# Aspect ratio that holds the capacitance of a pillar cell

A pillar capacitor has a solid circular inner electrode of diameter $d$ and height $H$. A dielectric of uniform physical thickness $t$ and permittivity $\varepsilon$ coats its sidewall, and an outer electrode surrounds the coating. The problems below find the ratio $H/d$ that gives a required capacitance $C$.

These premises hold throughout:

- Both electrodes are equipotentials, and the dielectric is linear and free of space charge.
- The field in the sidewall coating is radial over the full height $H$, so fringing at the ends is left out.
- The base contributes no capacitance. The top face is left out except in Problem 3(b) and where its result is applied.
- The equivalent oxide thickness is defined for planar films of equal capacitance per area: $t_\text{eq}=\varepsilon_\text{ox}t/\varepsilon$. Here $\varepsilon_\text{ox}$ is the permittivity of the reference oxide, with an assumed relative value of 3.9.

## Problem 1: The coated sidewall

Find the capacitance of the sidewall for any coating thickness $t$.

**Solution.** Put a charge $Q$ on the inner electrode. Gauss's law on a coaxial cylinder of radius $r$ inside the dielectric gives

$$
\varepsilon E(r)\,2\pi rH=Q
\quad\Rightarrow\quad
E(r)=\frac{Q}{2\pi\varepsilon Hr}.
$$

The dielectric extends from $r=d/2$ to $r=d/2+t$. The magnitude of the voltage across it is

$$
V=\int_{d/2}^{d/2+t}E(r)\,dr
=\frac{Q}{2\pi\varepsilon H}\ln\!\left(1+\frac{2t}{d}\right).
$$

Since $C=Q/V$,

$$
C_\text{coax}=\frac{2\pi\varepsilon H}{\ln(1+2t/d)}.
$$

## Problem 2: The thin coating

Reduce this result to a parallel-plate form for a thin coating, and bound the error of that form.

**Solution.** Let $x=2t/d$. Then

$$
C_\text{coax}=\frac{\pi\varepsilon dH}{t}\,F(x),
\qquad
F(x)=\frac{x}{\ln(1+x)}.
$$

The first factor is the capacitance of a planar film whose area is that of the pillar sidewall, $\pi dH$. The second factor carries the curvature.

To bound $F$, consider two functions that vanish at $x=0$. Their derivatives are

$$
\frac{d}{dx}\left[x-\ln(1+x)\right]=\frac{x}{1+x},
$$

$$
\frac{d}{dx}\left[\ln(1+x)-\frac{2x}{2+x}\right]
=\frac{x^2}{(1+x)(2+x)^2}.
$$

Both derivatives are positive for $x>0$, so both functions are positive there. Hence

$$
\frac{2x}{2+x}<\ln(1+x)<x
\quad\Rightarrow\quad
1<F(x)<1+\frac{x}{2}=1+\frac{t}{d}.
$$

As $t/d\to0$, the factor $F$ tends to 1. With $\varepsilon/t=\varepsilon_\text{ox}/t_\text{eq}$, the thin-coating result is

$$
C=\frac{\pi\varepsilon_\text{ox}dH}{t_\text{eq}}.
$$

It underestimates the coaxial capacitance, and the shortfall relative to the thin-coating value is less than $t/d$. The condition for a thin coating therefore concerns the physical thickness:

$$
\frac{t}{d}=\frac{\varepsilon}{\varepsilon_\text{ox}}\frac{t_\text{eq}}{d}\ll1.
$$

For $\varepsilon>\varepsilon_\text{ox}$ this is a stricter condition than $t_\text{eq}\ll d$.

## Problem 3: The required aspect ratio

(a) Find the aspect ratio $A=H/d$ that gives a capacitance $C$ in the thin-coating limit.

(b) Find how the answer changes if the top face is coated and covered by the outer electrode too.

**Solution.** (a) Solve the thin-coating result for the height:

$$
H=\frac{Ct_\text{eq}}{\pi\varepsilon_\text{ox}d}.
$$

Division by $d$ gives

$$
\boxed{A=\frac{H}{d}=\frac{Ct_\text{eq}}{\pi\varepsilon_\text{ox}d^2}}
$$

One factor of $d$ comes from the circumference, which sets the area gained per unit height. The other comes from measuring the height in diameters.

(b) Treat the top as a planar disk of area $\pi d^2/4$ with the same $t_\text{eq}$, and leave out the rim where the two coatings meet. Let $A_\text{top}$ be the new aspect ratio. The two areas add:

$$
C=\frac{\varepsilon_\text{ox}}{t_\text{eq}}
\left(\pi d^2A_\text{top}+\frac{\pi d^2}{4}\right)
\quad\Rightarrow\quad
A_\text{top}=A-\frac14.
$$

The top face saves a quarter of a diameter in height, whatever the values of $C$, $t_\text{eq}$ and $d$, provided $A>1/4$.

## Problem 4: Shrinking the diameter

(a) The diameter shrinks from $d$ to $sd$, with $0<s<1$, while $C$ and $t_\text{eq}$ stay fixed. Find the new height and aspect ratio in the thin-coating limit, and the change in $t_\text{eq}$ that would instead hold $A$ fixed.

(b) Find the local scaling exponent for a coating of finite thickness, with $C$, $t$ and $\varepsilon$ fixed.

**Solution.** (a) The results of Problem 3(a) give

$$
H\to\frac{H}{s},
\qquad
A\to\frac{A}{s^2}.
$$

The sidewall area $\pi dH$ stays the same, so the height grows as $1/s$. The narrower base supplies the second factor of $1/s$. To hold both $A$ and $C$, the ratio $t_\text{eq}/d^2$ must stay fixed, so $t_\text{eq}$ must become $s^2t_\text{eq}$.

(b) Problem 1 gives the coaxial aspect ratio

$$
A_\text{coax}=\frac{C\ln(1+2t/d)}{2\pi\varepsilon d}.
$$

Define the exponent $n$ by $n=-d\ln A_\text{coax}/d\ln d$, where the leading $d$ in numerator and denominator denotes differentiation. At fixed $t$, the variable $x=2t/d$ changes by $dx/d\ln d=-x$, so

$$
n=1+\frac{x}{(1+x)\ln(1+x)}.
$$

The function $(1+x)\ln(1+x)-x$ vanishes at $x=0$ and has the derivative $\ln(1+x)>0$ for $x>0$. The fraction is therefore below 1, and $1<n<2$. As $x\to0$, $n\to2$, which recovers the inverse-square law. At finite thickness the aspect ratio grows more slowly than that law states.

## Problem 5: A TiN pillar

A TiN pillar of 30 nm diameter must provide 10 fF with $t_\text{eq}$ equal to 0.5 nm. The coating is a model dielectric with an assumed relative permittivity of 30.

(a) Find the height and aspect ratio in the thin-coating limit.

(b) Correct them for the curvature of the coating.

(c) Repeat both calculations for a diameter of 20 nm with the same $C$ and the same coating.

**Solution.** TiN enters through the premise that the pillar is an equipotential.

(a) The boxed formula gives an aspect ratio of 51.2 and a height of 1.54 µm. Counting the top face lowers the aspect ratio by 1/4, which is 0.488 percent of the thin-coating value.

(b) The physical thickness is

$$
t=\frac{\varepsilon}{\varepsilon_\text{ox}}t_\text{eq},
$$

which is 3.85 nm. Hence $t/d$ is 0.128, whereas $t_\text{eq}/d$ is 0.0167. The coaxial formula gives an aspect ratio of 45.6 and a height of 1.37 µm.

The bounds of Problem 2 provide a check. At equal $C$ and $d$ they require

$$
\frac{A}{1+t/d}<A_\text{coax}<A.
$$

The lower bound is 45.4 and the upper bound is 51.2, so the coaxial value lies between them. The thin-coating formula overestimates the required height by 12.3 percent of the coaxial height.

(c) The same formulas at both diameters give the following values, with the top face left out:

| Diameter (nm) | Thin-coating $H/d$ | Thin-coating $H$ (µm) | Coaxial $H/d$ | Coaxial $H$ (µm) |
|---:|---:|---:|---:|---:|
| 30 | 51.2 | 1.54 | 45.6 | 1.37 |
| 20 | 115 | 2.30 | 97.5 | 1.95 |

The thin-coating aspect ratio grows by a factor of 2.25, the inverse square of the diameter ratio. The coaxial one grows by a factor of 2.14, which is smaller, as Problem 4(b) requires.

The aspect ratio $H/d$ is plotted against the pillar diameter for both formulas, with $C$ fixed at 10 fF, $t_\text{eq}$ at 0.5 nm and the relative permittivity of the coating at 30. Both curves rise steeply as the pillar narrows, but the coaxial one stays below the thin-coating one, and the gap between them widens toward small diameters.

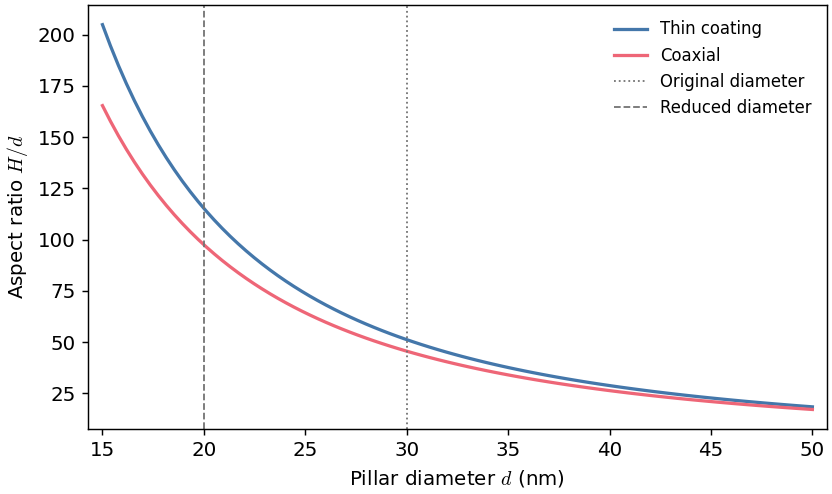

In the thin-coating limit, keeping the original aspect ratio at the smaller diameter would require $t_\text{eq}$ to fall to 0.222 nm. With $t_\text{eq}$ unchanged, the shrink must be paid for in height.